\section{The single-parity assumption in the Kekul\'e formulas of H\"uckel theory}

For a benzenoid hydrocarbon with equal resonance integrals and $K>0$ Kekul\'e structures, the product of the positive eigenvalues of the adjacency matrix is $K$, and the inverse of that matrix contains the Pauling bond orders. Both statements rest on the assumption that all Kekul\'e structures have the same parity. We locate this assumption in the derivation, remove it, and evaluate the correction for biphenylene.

\subsection{Determinant and inverse as sums over structures}

Consider $N=2n$ carbon atoms with one $\pi$ orbital each and $N$ $\pi$ electrons. The orbitals are orthonormal and share one Coulomb integral $\alpha$. The resonance integral is $b_{rs}\beta$ for a bonded pair $r,s$ and zero otherwise, with $\beta<0$ and $b_{rs}>0$. The Hamiltonian is then $\alpha\mathbf{1}+\beta A$, where $A_{rs}=b_{rs}$ on the bonds and all other elements vanish. An eigenvalue $x_j$ of $A$ gives the energy $\alpha+x_j\beta$ and is bonding if $x_j>0$. The choice $b_{rs}=1$ for all bonds is called the equal-bond model; $A$ is then the adjacency matrix.

Let the molecule be alternant, with $n$ starred and $n$ unstarred atoms and with every bond joining one atom of each kind. Listing the starred atoms first gives
\begin{equation}
A=\begin{pmatrix}0&B\\ B^{T}&0\end{pmatrix},
\qquad
\det A=(-1)^{n}(\det B)^{2},
\label{eq:block}
\end{equation}
where the sign comes from the $n$ column exchanges that make $A$ block diagonal. Reversing the unstarred amplitudes of an eigenvector turns the eigenvalue $x_j$ into $-x_j$. If $\det B\neq0$, there are therefore $n$ bonding levels, and their product is $|\det B|$.

A Kekul\'e structure is a set of $n$ bonds, called double, that covers every atom once. It assigns to each starred atom $r$ an unstarred partner $\sigma(r)$, so it is a permutation $\sigma$. Its parity is that of $\sigma$, and its weight is the product of $b_{rs}$ over its double bonds. The nonzero terms in the Leibniz expansion of $\det B$ are these weights, each with the sign of its permutation:
\begin{equation}
\det B=\sum_{\sigma}\operatorname{sgn}\sigma\prod_{r}B_{r\sigma(r)}=W^{+}-W^{-}.
\label{eq:leibniz}
\end{equation}
Here $W^{+}$ and $W^{-}$ are the total weights of the even and the odd structures, and we write $W=W^{+}+W^{-}$. Renumbering the atoms within either set multiplies all signs by a common factor, so we may choose $W^{+}\geq W^{-}$. In the equal-bond model the weights become the numbers of structures $K^{+}$, $K^{-}$ and $K$, and
\begin{equation}
\det A=(-1)^{N/2}(K^{+}-K^{-})^{2}.
\label{eq:asc}
\end{equation}
The difference $K^{+}-K^{-}$ is the algebraic structure count. From here on we require $W^{+}>W^{-}$, so that $A$ has an inverse.

For a bond between a starred atom $r$ and an unstarred atom $s$, Cramer's rule gives $(A^{-1})_{rs}=(B^{-1})_{sr}=\partial\ln\det B/\partial b_{rs}$. The weight of a structure is proportional to $b_{rs}$ if that bond is double in it, and is independent of $b_{rs}$ otherwise. Let $W^{\pm}_{rs}$ be the total weight of the even or odd structures in which the bond is double. Then
\begin{equation}
q_{rs}\equiv b_{rs}(A^{-1})_{rs}=\frac{W^{+}_{rs}-W^{-}_{rs}}{W^{+}-W^{-}}.
\label{eq:q}
\end{equation}
We call $q_{rs}$ the signed bond order. The Pauling bond order is defined without the signs,
\begin{equation}
p_{rs}=\frac{W^{+}_{rs}+W^{-}_{rs}}{W^{+}+W^{-}},
\label{eq:p}
\end{equation}
and in the equal-bond model it is the fraction $K_{rs}/K$ of structures in which the bond is double.

\subsection{Where the assumption enters}

Equations~\eqref{eq:block}--\eqref{eq:p} hold for any distribution of parities. The assumption enters in the next step, which sets $W^{-}=0$ and hence $W^{-}_{rs}=0$. The signed and unsigned sums then coincide, and the equal-bond model gives
\begin{equation}
\prod_{j=1}^{n}x_j=K,
\qquad
(A^{-1})_{rs}=\frac{K_{rs}}{K}\quad\text{for bonded }r,s,
\label{eq:benzenoid}
\end{equation}
where $j=1,\dots,n$ labels the bonding levels.

To see which molecules permit this step, superpose two Kekul\'e structures. The bonds that are double in one but not in the other form disjoint circuits, along which the two structures alternate. Switching from one to the other on a circuit of $2m$ atoms permutes $m$ partners cyclically and multiplies the sign by $(-1)^{m-1}$.

Suppose that the carbon skeleton is drawn in the plane without crossings and that each bounded face is a ring. Let the circuit enclose $f$ rings of sizes $l_1,\dots,l_f$, with $v$ atoms and $e$ bonds strictly inside it. Each interior bond borders two of these rings and each bond of the circuit borders one, so $\sum_i l_i=2e+2m$. Euler's formula gives $v-e+f=1$. Eliminating $e$ yields
\begin{equation}
m-1=\sum_{i=1}^{f}\left(\frac{l_i}{2}-1\right)-v.
\label{eq:euler}
\end{equation}
The atoms of the circuit are paired along it and no bond crosses it. The interior atoms are therefore paired among themselves, and $v$ is even. The term $l_i/2-1$ is odd when $l_i$ is a multiple of four and even for the other even ring sizes. Consequently
\begin{equation}
(-1)^{m-1}=(-1)^{f_4},
\label{eq:rule}
\end{equation}
where $f_4$ counts the enclosed rings whose size is a multiple of four.

In a benzenoid every bounded face is a hexagon, so $f_4=0$ for every circuit. All structures then share one parity, which proves Eq.~\eqref{eq:benzenoid}. The assumption is violated as soon as two structures differ by a single circuit that encloses an odd number of rings of size $4,8,\dots$.

\subsection{The correction from the odd structures}

For $W^{-}>0$ define the fractional weight of the odd structures and the Pauling order evaluated within that class:
\begin{equation}
\epsilon=\frac{W^{-}}{W}<\frac12,
\qquad
p^{-}_{rs}=\frac{W^{-}_{rs}}{W^{-}}.
\label{eq:eps}
\end{equation}
An odd structure enters the determinant with $-1$ where the unsigned count gives it $+1$, so its weight has to be subtracted twice. Thus
\begin{equation}
\prod_{j=1}^{n}x_j=W(1-2\epsilon),
\qquad
\det A=(-1)^{n}W^{2}(1-2\epsilon)^{2}.
\label{eq:product}
\end{equation}
The relative correction to the product is $-2\epsilon$, with no higher terms. In the same way the numerator of Eq.~\eqref{eq:q} equals $W(p_{rs}-2\epsilon p^{-}_{rs})$, and therefore
\begin{equation}
q_{rs}=\frac{p_{rs}-2\epsilon p^{-}_{rs}}{1-2\epsilon}=p_{rs}+\Delta_{rs},
\qquad
\Delta_{rs}=\frac{2\epsilon}{1-2\epsilon}\,(p_{rs}-p^{-}_{rs}).
\label{eq:full}
\end{equation}
At fixed $p_{rs}$ and $p^{-}_{rs}$, the expansion of $\Delta_{rs}$ is a geometric series in $2\epsilon$, which converges because $\epsilon<1/2$. Its leading term is the first correction to the Pauling formula:
\begin{equation}
\Delta^{(1)}_{rs}=2\epsilon\,(p_{rs}-p^{-}_{rs})=(1-2\epsilon)\,\Delta_{rs}.
\label{eq:first}
\end{equation}
The terms beyond it make up the fraction $2\epsilon$ of the full correction.

A bond loses order if it is double more often, by weight, among the odd structures than among all structures; it gains order in the opposite case. Each structure has one double bond at each atom, so both $p_{rs}$ and $p^{-}_{rs}$ sum to one over the neighbours $s$ of $r$. The corrections at any atom therefore sum to zero, and $\sum_s q_{rs}=1$. Positivity is lost, however: by Eq.~\eqref{eq:q}, a bond that is double in some odd structure and in no even one has $q_{rs}<0$.

\subsection{Size of the correction in biphenylene}

Take two equal-bond benzenoid fragments with $K_{\mathrm I}$ and $K_{\mathrm{II}}$ structures. Select one peripheral bond in each, with Pauling orders $p_{\mathrm I}$ and $p_{\mathrm{II}}$ in the separate fragments. Join the ends of these bonds by two bridges of strength $b_{rs}=t$, closing a four-membered ring.

Each fragment has an even number of atoms, so a Kekul\'e structure has either no double bridge or two. The first class contains $K_{\mathrm I}K_{\mathrm{II}}$ structures of unit weight and common parity. In a structure of the second class, replace the two double bridges by the other two sides of the square. This maps the second class one to one onto those members of the first in which both selected bonds are double, and by Eq.~\eqref{eq:rule} it reverses the parity. For $t^{2}p_{\mathrm I}p_{\mathrm{II}}<1$ we obtain
\begin{equation}
W^{+}=K_{\mathrm I}K_{\mathrm{II}},
\qquad
W^{-}=t^{2}p_{\mathrm I}p_{\mathrm{II}}K_{\mathrm I}K_{\mathrm{II}}.
\label{eq:fragments}
\end{equation}

Biphenylene consists of the six-membered rings $(1,2,3,4,4a,8b)$ and $(4b,5,6,7,8,8a)$, with the atoms listed in cyclic order, and the bridges $4a$--$4b$ and $8a$--$8b$. Each benzene ring has two structures and Pauling orders of $1/2$. For $0<t<2$, therefore,
\begin{equation}
W=4+t^{2},
\qquad
\prod_{j=1}^{6}x_j=4-t^{2},
\qquad
\epsilon=\frac{t^{2}}{4+t^{2}}.
\label{eq:biph}
\end{equation}
The bridges raise the unsigned count and lower the product of the levels by the same amount.

In the equal-bond model, $t=1$, there are four even structures and one odd structure. Hence $K=5$, the algebraic structure count is $3$, and $\epsilon=1/5$. The product of the bonding levels lies 40\% below $K$, and $\det A$ is $9$ instead of $25$. The geometric mean of the bonding $x_j$ falls from 1.308 to 1.201, a reduction of 8.2\%.

The odd structure has its double bonds at $1$--$2$, $3$--$4$, $5$--$6$, $7$--$8$ and the two bridges. Every bond of a six-membered ring is double in two of the four even structures. There are thus three types of bond: the four ring bonds like $1$--$2$, with $(W^{+}_{rs},W^{-}_{rs})=(2,t^{2})$; the other eight ring bonds, like $2$--$3$, with $(2,0)$; and the bridges, with $(0,t^{2})$. Equation~\eqref{eq:q} gives
\begin{equation}
q_{12}=\frac{2-t^{2}}{4-t^{2}},
\qquad
q_{23}=\frac{2}{4-t^{2}},
\qquad
q_{\mathrm{br}}=-\frac{t^{2}}{4-t^{2}}.
\label{eq:orders}
\end{equation}
The Pauling orders follow on replacing $t^{2}$ by $-t^{2}$, and subtraction gives
\begin{equation}
\Delta_{23}=-\Delta_{12}=\frac{4t^{2}}{16-t^{4}},
\qquad
\Delta_{\mathrm{br}}=-\frac{8t^{2}}{16-t^{4}}.
\label{eq:shifts}
\end{equation}
Table~\ref{tab:orders} lists the values for the equal-bond model and for a model with weaker bridges, for which we assume $t=0.8$.

\begin{table}[ht]
\centering
\caption{Pauling order, first correction, full correction and signed order for the two models of biphenylene.}
\label{tab:orders}
\begin{tabular}{clrrrr}
\hline
$t$ & bond & $p_{rs}$ & $\Delta^{(1)}_{rs}$ & $\Delta_{rs}$ & $q_{rs}$\\
\hline
$1$ & $1$--$2$ & $0.600$ & $-0.160$ & $-0.267$ & $0.333$\\
 & $2$--$3$ & $0.400$ & $0.160$ & $0.267$ & $0.667$\\
 & bridge & $0.200$ & $-0.320$ & $-0.533$ & $-0.333$\\
\hline
$0.8$ & $1$--$2$ & $0.569$ & $-0.119$ & $-0.164$ & $0.405$\\
 & $2$--$3$ & $0.431$ & $0.119$ & $0.164$ & $0.595$\\
 & bridge & $0.138$ & $-0.238$ & $-0.328$ & $-0.190$\\
\hline
\end{tabular}
\end{table}

At $t=1$ the first correction supplies $3/5$ of the full one. It already makes the bridge order negative and places bond $2$--$3$ above bond $1$--$2$, reversing their Pauling ranking. In the model with weaker bridges $\epsilon=0.138$, the product of the levels lies 27.6\% below $W$, and the first correction supplies 72.4\% of the full one. Bringing the product within a tenth of $W$ requires $t^{2}\leq4/19$, or $t\leq0.459$.

Weakening the bridges does not remove the reversal, because
\begin{equation}
p_{12}-p_{23}=p_{\mathrm{br}}=\frac{t^{2}}{4+t^{2}},
\qquad
q_{12}-q_{23}=q_{\mathrm{br}}=-\frac{t^{2}}{4-t^{2}}
\label{eq:reversal}
\end{equation}
have opposite signs throughout $0<t<2$. Both quantities have numerators that come entirely from the odd structure. Their correction is $-8/(4-t^{2})$ times the Pauling value, a ratio that equals $-8/3$ at $t=1$ and tends to $-2$ as $t\to0$.

The plot below shows the Pauling and signed orders of the three types of bond against the bridge strength $t$, with $b_{rs}=1$ in the six-membered rings. The two kinds of order agree only at $t=0$, where they are $1/2$ for the ring bonds and zero for the bridges. As $t$ grows they move in opposite directions for every bond, the signed order moving further, so that $q_{23}$ lies above $q_{12}$ and $q_{\mathrm{br}}$ is negative however weak the bridges are.

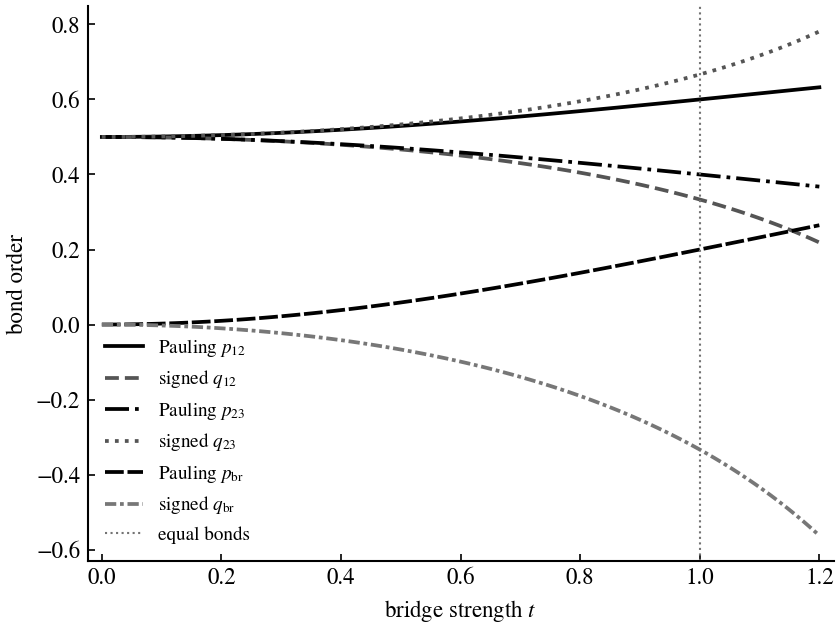

\subsection{The same correction in the orbital spectrum}

The levels give an independent route to these results. Let $\eta=\pm1$ be the sign of an orbital under the reflection that exchanges $1$ with $4$, $2$ with $3$ and $8b$ with $4a$. Let $\zeta=\pm1$ be its sign under the reflection that exchanges the two ends of each bridge. On the amplitudes at atoms $2$, $1$ and $8b$, the matrix $A$ reduces to
\begin{equation}
M_{\eta\zeta}=\begin{pmatrix}\eta&1&0\\ 1&0&1\\ 0&1&\eta+\zeta t\end{pmatrix}.
\label{eq:sym}
\end{equation}
Reversing the middle amplitude turns $M_{\eta\zeta}$ into $-M_{-\eta,-\zeta}$, so it suffices to take $\eta=1$. With $u=\zeta t$, the eigenvalues $\xi$ satisfy
\begin{equation}
\xi^{3}-(2+u)\xi^{2}+(u-1)\xi+2+u=0.
\label{eq:cubic}
\end{equation}
The bonding levels are the moduli of the six roots for $u=\pm t$. The three roots of each cubic multiply to $-(2+u)$, so the product of the bonding levels is $(2+t)(2-t)$, in agreement with Eq.~\eqref{eq:biph}.

For a given bond put $g_j=2c_{rj}c_{sj}$, where $c_{rj}$ are the real, normalised orbital coefficients. An antibonding orbital contributes to $A^{-1}$ as much as its bonding partner, since $g_j$ and $x_j$ both change sign. The inverse and the Coulson bond order $P_{rs}$ of the closed-shell ground state are thus
\begin{equation}
(A^{-1})_{rs}=\sum_{j=1}^{n}\frac{g_j}{x_j},
\qquad
P_{rs}=\sum_{j=1}^{n}g_j.
\label{eq:spectral}
\end{equation}
For the two equivalent bridges the Hellmann--Feynman theorem gives $dx_j/dt=2g_j$. Differentiating Eq.~\eqref{eq:cubic}, with $x_j=|\xi|$, yields
\begin{equation}
g_j=\frac{\zeta\operatorname{sgn}\xi}{2}\,
\frac{\xi^{2}-\xi-1}{3\xi^{2}-2(2+u)\xi+u-1}.
\label{eq:g}
\end{equation}

\begin{table}[ht]
\centering
\caption{Bonding levels of biphenylene at $t=1$ and their contributions to a bridge.}
\label{tab:levels}
\begin{tabular}{crrrrrr}
\hline
$j$ & 1 & 2 & 3 & 4 & 5 & 6\\
\hline
$x_j$ & $2.532$ & $1.802$ & $1.347$ & $1.247$ & $0.879$ & $0.445$\\
$g_j$ & $0.356$ & $-0.054$ & $0.101$ & $0.175$ & $-0.043$ & $-0.272$\\
$g_j/x_j$ & $0.141$ & $-0.030$ & $0.075$ & $0.140$ & $-0.049$ & $-0.610$\\
\hline
\end{tabular}
\end{table}

In Table~\ref{tab:levels} the highest occupied orbital, $j=6$, is antisymmetric across the bridges and carries the largest factor $1/x_j$. Its contribution of $-0.610$ outweighs the $0.277$ from the other five orbitals and gives $(A^{-1})_{\mathrm{br}}=-1/3$, where the single-parity formula would give $1/5$. Without the factors $1/x_j$, the same terms sum to a positive Coulson order, $P_{\mathrm{br}}=0.263$. The $\pi$ energy $E_\pi=N\alpha+2\beta\sum_j x_j$ therefore has the slope $dE_\pi/dt=4\beta P_{\mathrm{br}}<0$ at $t=1$: strengthening the bridges lowers the $\pi$ energy, although their signed bond order is negative.